## Appendix: Harmonic detection in the retarding-field analyser

A retarding-field analyser rejects electrons below a threshold energy. A sinusoidal modulation of the threshold turns the energy distribution into the first harmonic of the collector current and its derivative into the second. The derivation below gives both harmonics, their instrument functions and their shot noise.

### Premises and conventions

**Geometry.** Electrons leave the centre of four concentric spherical grids and move radially. The sample and the first and fourth grids are grounded. The second and third grids share the potential $-V(t)$, with $V>0$, and act as a uniform equipotential surface.

**Energy reference.** Let $\varepsilon$ be the total energy of an electron above the Fermi level of the grounded sample, and $\phi_g$ the work function of the retarding grids. With $e>0$ the elementary charge, the vacuum level at these grids lies at $eV+\phi_g$. The electron can pass if $\varepsilon>eV+\phi_g$. Defining $E=\varepsilon-\phi_g$ makes the condition $E>eV$. The work function of the sample does not enter it.

**Distribution.** $N(E)\ge 0$ is the collected current per unit energy, with grid transmission and collection angle included. Currents are counted as positive magnitudes. The static collector current is

$$I(E_0)=\int_{E_0}^{\infty}N(E)\,dE,\qquad I'(E_0)=-N(E_0). \tag{1}$$

**Modulation.** The threshold is $eV(t)=E_0+k\sin\theta$ with $\theta=\omega t$, so $k$ is the peak amplitude in energy units. The potential is constant during the transit of each electron, and no displacement current reaches the collector. The collector current is then $I(E_0+k\sin\theta)$.

**Smoothness.** In the window $[E_0-k,\,E_0+k]$, $N$ has as many continuous derivatives as each step uses. Outside the window it need only be integrable.

### Harmonics as integrals over the window

The current is unchanged under $\theta\to\pi-\theta$, whereas $\cos\theta$ and $\sin2\theta$ change sign. These two components therefore vanish, and

$$I(E_0+k\sin\theta)=\bar I-A_1\sin\theta+A_2\cos2\theta+\dots \tag{2}$$

The dots stand for harmonics above the second. The Fourier coefficients are

$$A_1=-\frac1\pi\int_0^{2\pi}I\sin\theta\,d\theta,\qquad A_2=\frac1\pi\int_0^{2\pi}I\cos2\theta\,d\theta. \tag{3}$$

By (1), $dI/d\theta=-kN\cos\theta$, where $N$ is taken at $E_0+k\sin\theta$. Integration by parts, with boundary terms that cancel by periodicity, gives

$$A_1=\frac k\pi\int_0^{2\pi}N\cos^2\theta\,d\theta, \tag{4}$$

$$A_2=\frac{k}{2\pi}\int_0^{2\pi}N\sin2\theta\cos\theta\,d\theta=\frac k\pi\int_0^{2\pi}N\sin\theta\cos^2\theta\,d\theta. \tag{5}$$

Since $\sin\theta\cos^2\theta=-\tfrac13\,d(\cos^3\theta)/d\theta$ and $dN/d\theta=kN'\cos\theta$, a second integration by parts turns (5) into

$$A_2=\frac{k^2}{3\pi}\int_0^{2\pi}N'\cos^4\theta\,d\theta. \tag{6}$$

Put $u=\sin\theta$. Each value of $u$ between $-1$ and $1$ is met twice per period, so

$$A_1=k\int_{-1}^{1}G_1(u)\,N(E_0+ku)\,du,\qquad G_1=\frac2\pi\sqrt{1-u^2}, \tag{7}$$

$$A_2=\frac{k^2}{4}\int_{-1}^{1}G_2(u)\,N'(E_0+ku)\,du,\qquad G_2=\frac{8}{3\pi}(1-u^2)^{3/2}. \tag{8}$$

Both kernels have unit area. They are the instrument functions of the modulation: $A_1/k$ is a local average of $N$, and $4A_2/k^2$ is a local average of $N'$. Setting each kernel to half its maximum gives the full widths

$$\Delta_1=\sqrt3\,k,\qquad \Delta_2=2k\sqrt{1-2^{-2/3}}. \tag{9}$$

### Expansion in the modulation amplitude

Taylor's theorem gives, with derivatives at $E_0$,

$$N(E_0+k\sin\theta)=N+kN'\sin\theta+\frac{k^2}{2}N''\sin^2\theta+\frac{k^3}{6}N'''\sin^3\theta+R,$$

where $|R|\le k^4M_4\sin^4\theta/24$ and $M_4$ is the maximum of $|N''''|$ in the window. Insert this in (4). Odd powers of $\sin\theta$ integrate to zero against $\cos^2\theta$. The remaining integrals over one period are

$$\int\cos^2\theta\,d\theta=\pi,\quad \int\sin^2\theta\cos^2\theta\,d\theta=\frac\pi4,\quad \int\sin^4\theta\cos^2\theta\,d\theta=\frac\pi8.$$

Hence

$$A_1=kN+\frac{k^3}{8}N''+r_1,\qquad |r_1|\le\frac{k^5M_4}{192}. \tag{10}$$

For the second harmonic, expand $N'$ in the same way in (6) and let $M_5$ be the maximum of $|N^{(5)}|$ in the window. The integrals needed are

$$\int\cos^4\theta\,d\theta=\frac{3\pi}4,\quad \int\sin^2\theta\cos^4\theta\,d\theta=\frac\pi8,\quad \int\sin^4\theta\cos^4\theta\,d\theta=\frac{3\pi}{64}.$$

The first contributes $\frac{k^2}{3\pi}\cdot\frac{3\pi}{4}N'$ and the second $\frac{k^2}{3\pi}\cdot\frac{k^2}{2}\cdot\frac{\pi}{8}N'''$. Therefore

$$A_2=\frac{k^2}{4}N'+\frac{k^4}{48}N'''+r_2,\qquad |r_2|\le\frac{k^6M_5}{1536}. \tag{11}$$

By (2), the first harmonic is in antiphase with the threshold modulation, and the sign of $A_2$ distinguishes rising from falling $N$ at leading order.

### Shot noise

Let electrons in each energy interval $dE$ arrive as an independent Poisson process of rate $N(E)\,dE/e$. Selecting those above the moving threshold leaves a Poisson process of rate $I(E_0+k\sin\omega t)/e$. Over a time $\tau$ containing a whole number of modulation periods, arrivals at times $t_j$ give the estimates

$$\hat A_1=-\frac{2e}{\tau}\sum_j\sin\omega t_j,\qquad \hat A_2=\frac{2e}{\tau}\sum_j\cos2\omega t_j. \tag{12}$$

Campbell's theorem states that a sum $\sum_jf(t_j)$ over a Poisson process of rate $\lambda(t)$ has mean $\int\lambda f\,dt$ and variance $\int\lambda f^2\,dt$. The means of (12) are thus $A_1$ and $A_2$ by (3), and the variances are

$$\operatorname{var}\hat A_1=\frac{2e}{\tau}\big\langle 2\sin^2\theta\; I\big\rangle,\qquad \operatorname{var}\hat A_2=\frac{2e}{\tau}\big\langle 2\cos^22\theta\; I\big\rangle, \tag{13}$$

where the brackets denote the average over a period. Both weights are non-negative and average to one. Since $I$ does not increase with energy, each bracket lies between its values at the ends of the window:

$$\frac{2e}{\tau}I(E_0+k)\le\operatorname{var}\hat A_n\le\frac{2e}{\tau}I(E_0-k),\qquad n=1,2. \tag{14}$$

As $k\to0$ both bounds tend to $2eI(E_0)/\tau$. The harmonics depend on $N$ inside the window, by (4) and (5), while the noise contains the integrated current of all electrons above it. Adding electrons above $E_0+k$ raises the noise and leaves both signals unchanged.

### Illustration: O KLL on an oxidised nickel contact film

Take a model spectrum whose parameters are all assumed. The O KLL line is a Gaussian centred at $E_c=$ 510 eV, with standard deviation $w=$ 3 eV and collected current $J=$ 10⁻⁹ A. It stands on a flat background $b=$ 10⁻⁹ A/eV that ends at $E_p=$ 1500 eV. A narrow elastic line near $E_p$, outside the window, carries $I_p=$ 2 × 10⁻⁷ A. Near the O KLL line,

$$N(E)=b+n_0e^{-(E-E_c)^2/(2w^2)},\qquad n_0=\frac{J}{w\sqrt{2\pi}}.$$

The modulation amplitude is $k=$ 2 eV and the measuring time is $\tau=$ 0.1 s, a whole number of periods. By (9), the instrument functions have full widths of 3.46 eV for the first harmonic and 2.43 eV for the second.

**First harmonic at the line centre.** There $N=b+n_0$ and $N''=-n_0/w^2$, so the two written terms of (10) give

$$A_1\approx k(b+n_0)-\frac{k^3n_0}{8w^2}.$$

This is 2.251 × 10⁻⁹ A, and the integral (7) gives 2.252 × 10⁻⁹ A. The background alone supplies $kb=$ 2.00 × 10⁻⁹ A.

**Second harmonic on the high-energy flank.** At $E_0=E_c+w$ the slope of the Gaussian is most negative. There $N'=-n_0e^{-1/2}/w$ and $N'''=2n_0e^{-1/2}/w^3$, so (11) gives

$$A_2\approx-\frac{k^2n_0e^{-1/2}}{4w}\left(1-\frac{k^2}{6w^2}\right).$$

This is −2.489 × 10⁻¹¹ A, and the integral (8) gives −2.498 × 10⁻¹¹ A. The flat background contributes nothing.

The leading term and the two-term form of (11) are compared with the integral (8) as $k$ varies, with $E_0=E_c+w$, $w=$ 3 eV and $J=$ 10⁻⁹ A held fixed. All three curves merge at small $k$; at larger $k$ the leading term overestimates the magnitude of $A_2$ and the two-term form underestimates it. The two-term form even turns over at $k=\sqrt3\,w=$ 5.20 eV, while the integral is still rising.

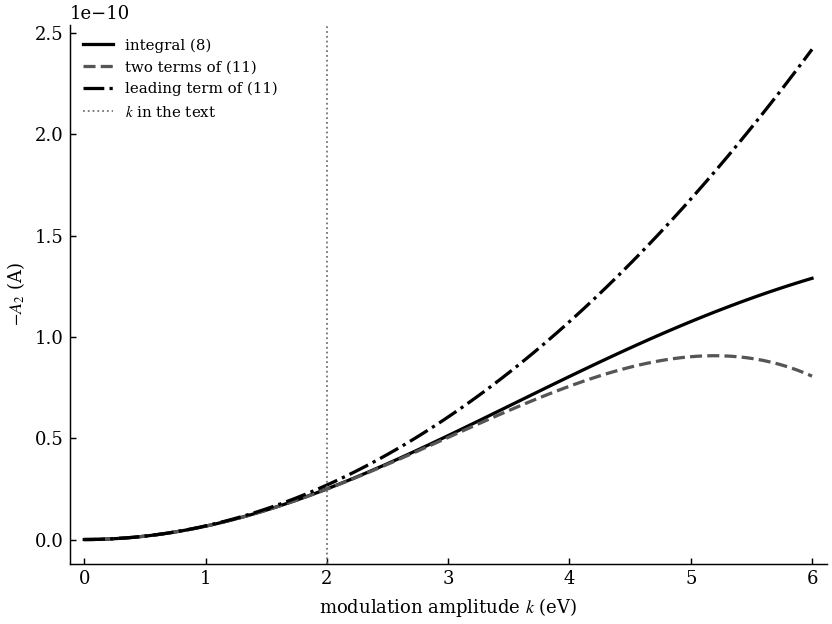

**Noise on the same flank.** Integrating the model spectrum from a threshold $E$ in the window gives

$$I(E)=\frac J2\operatorname{erfc}\!\left(\frac{E-E_c}{\sqrt2\,w}\right)+b(E_p-E)+I_p.$$

The currents at the ends of the window are $I(E_0+k)=$ 1.185 × 10⁻⁶ A and $I(E_0-k)=$ 1.189 × 10⁻⁶ A. By (14), the root-mean-square noise of $\hat A_2$ is at most 1.95 × 10⁻¹² A. The magnitude of the second harmonic from (8) is therefore at least 12.8 times the shot noise in this model. Electrons above the window carry 99.6 % of the current that sets this noise bound, yet add nothing to $A_2$.